\section*{Optical scattering rate of a metal film with one phonon mode}

\subsection*{Problem}

Light can be absorbed in a clean metal at zero temperature when an electron takes up a photon and emits a phonon. The model system is a film of wiring metal in the normal state, with one conduction band and no impurities. Its phonons form a single Einstein mode of assumed energy $E_{\rm E}=\hbar\Omega_{\rm E}=70$ meV, and its transport coupling constant has the assumed value $\lambda_{\rm tr}=0.6$.

\begin{enumerate}
\item Derive the scattering rate $1/\tau(\omega)$ from the transport spectral function $\alpha_{\rm tr}^2F(\Omega)$.
\item Find $\hbar/\tau$ at photon energies of 50, 100, 200 and 400 meV, its high-frequency limit, and the photon energy at which it reaches the fraction 0.9 of that limit.
\item Find the optical mass ratio as $\omega\to0$.
\item A second model film also has one Einstein mode, of unknown energy and coupling. Made-up readings give $\hbar/\tau=70$ meV at 200 meV and 90 meV at 400 meV, both above the mode energy. Find the mode energy and $\lambda_{\rm tr}$.
\end{enumerate}

\textbf{Conventions.} Fields vary as $e^{-i\omega t}$, $\omega$ is an angular frequency, and the electron charge is $-e$. Electron energies $\varepsilon_k$ are measured from the Fermi level. $N$ is the density of states at that level for one spin in the volume $V$, and $\langle v_x^2\rangle$ is the Fermi-surface average. The rate and mass are defined by
\begin{equation}
\sigma(\omega)=\frac{i\varepsilon_0\omega_p^2}{\omega+M(\omega)},\qquad
M=\omega\left(\frac{m^*(\omega)}{m}-1\right)+\frac{i}{\tau(\omega)},
\label{drude}
\end{equation}
where $m$ is the band mass. The collisionless Boltzmann equation gives $\varepsilon_0\omega_p^2=2Ne^2\langle v_x^2\rangle/V$. We compute $M$ to second order in the electron-phonon coupling.

\subsection*{Solution}

\textbf{Step 1: the amplitude.} A uniform field of amplitude $\mathcal E_0$ along $x$ has a vector potential of amplitude $\mathcal E_0/\omega$. We keep its intraband coupling $eA_xv_x$, which is diagonal in $k$.

\emph{Pause and predict: can the photon be absorbed before or after the phonon is emitted, and do the two paths add or subtract?}

Both orders occur. Their energy denominators are $+\hbar\omega$ and $-\hbar\omega$, so the velocities subtract:
\begin{equation}
T_{k'k}=g_{k'k}\,\frac{e\mathcal E_0}{2\hbar\omega^2}\,(v_{kx}-v_{k'x}).
\end{equation}
Here $g_{k'k}$ is the matrix element for emission of a phonon of frequency $\Omega_q$. A collision that leaves $v_x$ unchanged contributes nothing.

\textbf{Step 2: the absorbed power.} The golden rule gives the transition rate. Multiplying it by $\hbar\omega$ and equating the power to $\frac12V\,{\rm Re}\,\sigma\,\mathcal E_0^2$ gives, with both spins counted,
\begin{equation}
{\rm Re}\,\sigma=\frac{2\pi e^2}{V\hbar^2\omega^3}\sum_{kk'}|g_{k'k}|^2(v_{kx}-v_{k'x})^2f_k(1-f_{k'})\,
\delta(\varepsilon_{k'}-\varepsilon_k+\hbar\Omega_q-\hbar\omega).
\end{equation}
Define the dimensionless spectral function
\begin{equation}
\alpha_{\rm tr}^2F(\Omega)=\frac1N\sum_{kk'}|g_{k'k}|^2
\frac{(v_{kx}-v_{k'x})^2}{2\langle v_x^2\rangle}\,
\delta(\varepsilon_k)\delta(\varepsilon_{k'})\delta(\hbar\Omega-\hbar\Omega_q).
\end{equation}
We take the densities of states, velocities and couplings at their Fermi-level values throughout the energy range $\hbar\omega$.

\emph{Pause and predict: after a phonon $\hbar\Omega$ has been paid for, how wide is the range of initial electron energies?}

The electron gains $\hbar(\omega-\Omega)$. It must start below the Fermi level and end above it, so the range has width $\hbar(\omega-\Omega)$ for $\Omega<\omega$ and is empty otherwise. Hence
\begin{equation}
{\rm Re}\,\sigma=\varepsilon_0\omega_p^2\,\frac{2\pi}{\omega^3}
\int_0^\omega(\omega-\Omega)\,\alpha_{\rm tr}^2F(\Omega)\,d\Omega .
\end{equation}

\textbf{Step 3: the rate.} Expanding Eq.~(\ref{drude}) to first order in $M$ gives ${\rm Re}\,\sigma=\varepsilon_0\omega_p^2/(\omega^2\tau)$. Comparison yields
\begin{equation}
\frac1{\tau(\omega)}=\frac{2\pi}{\omega}\int_0^\omega(\omega-\Omega)\,\alpha_{\rm tr}^2F(\Omega)\,d\Omega .
\label{rate}
\end{equation}
For a spectrum of finite width, the limit $\omega\to\infty$ is $2\pi\int_0^\infty\alpha_{\rm tr}^2F\,d\Omega$.

\emph{Pause and predict: how many derivatives recover the spectrum?}

Multiply by $\omega$ first. One derivative removes the factor $\omega-\Omega$, and the second removes the integral:
\begin{equation}
\alpha_{\rm tr}^2F(\omega)=\frac1{2\pi}\frac{d^2}{d\omega^2}\left[\frac{\omega}{\tau(\omega)}\right].
\end{equation}

\textbf{Step 4: numbers for the first film.} The coupling constant is defined as
\begin{equation}
\lambda_{\rm tr}=2\int_0^\infty\frac{\alpha_{\rm tr}^2F(\Omega)}{\Omega}\,d\Omega .
\end{equation}
For one mode, $\alpha_{\rm tr}^2F=(A/\hbar)\,\delta(\Omega-\Omega_{\rm E})$, where $A$ is the spectral area in energy units. Then
\begin{equation}
A=\frac{\lambda_{\rm tr}E_{\rm E}}2=\frac{0.6\times 70\ {\rm meV}}2=21.0\ {\rm meV}.
\end{equation}
With $E=\hbar\omega$, Eq.~(\ref{rate}) becomes
\begin{equation}
\frac{\hbar}{\tau}=2\pi A\left(1-\frac{E_{\rm E}}E\right)\quad(E>E_{\rm E}),\qquad
\frac{\hbar}{\tau}=0\quad(E<E_{\rm E}).
\label{einstein}
\end{equation}

\emph{Pause and predict: which of the four photon energies gives no absorption?}

The photon of 50 meV cannot pay for a phonon. The results are
\begin{center}
\begin{tabular}{ccc}
$E$ (meV) & $\hbar/\tau$ (meV) & $1/\tau$ (ps$^{-1}$)\\ \hline
50 & 0 & 0\\
100 & 39.6 & 60.1\\
200 & 85.8 & 130\\
400 & 109 & 165\\
$\infty$ & 132 & 200
\end{tabular}
\end{center}
Setting $1-E_{\rm E}/E=0.9$ gives
\begin{equation}
E=\frac{70\ {\rm meV}}{1-0.9}=700\ {\rm meV}.
\end{equation}

The scattering rate $\hbar/\tau$ of the first film is plotted against photon energy on a logarithmic axis that starts at the threshold $E_{\rm E}=70$ meV, with $\lambda_{\rm tr}=0.6$ held fixed. It rises from zero at the threshold, below which there is no absorption, and then levels off towards the high-frequency limit of 132 meV. The vertical line at 700 meV marks where it reaches the fraction 0.9 of that limit.

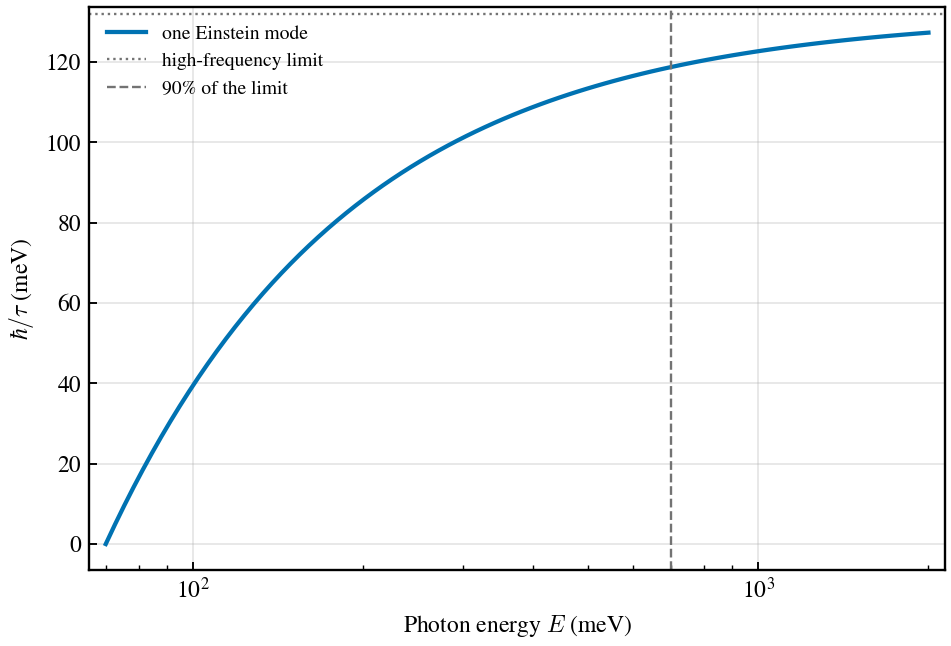

\textbf{Step 5: the optical mass.}

\emph{Pause and predict: if absorption vanishes below the mode, must the mass equal the band mass there?}

Causality ties the mass to absorption at all frequencies. We take $M$ to be analytic in the upper half-plane and bounded at high frequency. Because the current response is real in time, ${\rm Re}\,M$ is odd and ${\rm Im}\,M$ is even, and $M(0)=0$. The Kramers--Kronig relation for $M/\omega$ at $\omega\to0$ then reads
\begin{equation}
\frac{m^*(0)}m-1=\frac2\pi\int_0^\infty\frac{1}{\omega^2\tau(\omega)}\,d\omega .
\end{equation}
Insert Eq.~(\ref{rate}) and integrate over $\omega$ first:
\begin{equation}
\frac{m^*(0)}m-1=4\int_0^\infty d\Omega\,\alpha_{\rm tr}^2F(\Omega)
\int_\Omega^\infty\frac{\omega-\Omega}{\omega^3}\,d\omega .
\end{equation}
The inner integral is $1/(2\Omega)$, so
\begin{equation}
\frac{m^*(0)}m=1+\lambda_{\rm tr}=1.60.
\end{equation}
The mass is enhanced even though the low-frequency rate is zero.

\textbf{Step 6: the second film.}

\emph{Pause and predict: what should be plotted against $E$ to obtain a straight line?}

By Eq.~(\ref{einstein}), $E\hbar/\tau=2\pi A(E-E_{\rm E})$ above the mode. The slope is
\begin{equation}
2\pi A=\frac{(400\times 90-200\times 70)\ {\rm meV}^2}{(400-200)\ {\rm meV}}
=110\ {\rm meV},
\end{equation}
so $A=17.5$ meV. The line crosses zero at the mode energy:
\begin{equation}
E_{\rm E}=200\ {\rm meV}-\frac{200\times 70\ {\rm meV}^2}{110\ {\rm meV}}
=72.7\ {\rm meV}.
\end{equation}
This lies below both photon energies, as required. Finally,
\begin{equation}
\lambda_{\rm tr}=\frac{2A}{E_{\rm E}}=0.481,\qquad
\frac{m^*(0)}m=1.48.
\end{equation}
Two absorption readings above the mode thus fix the mass below it, given that the film has a single Einstein mode.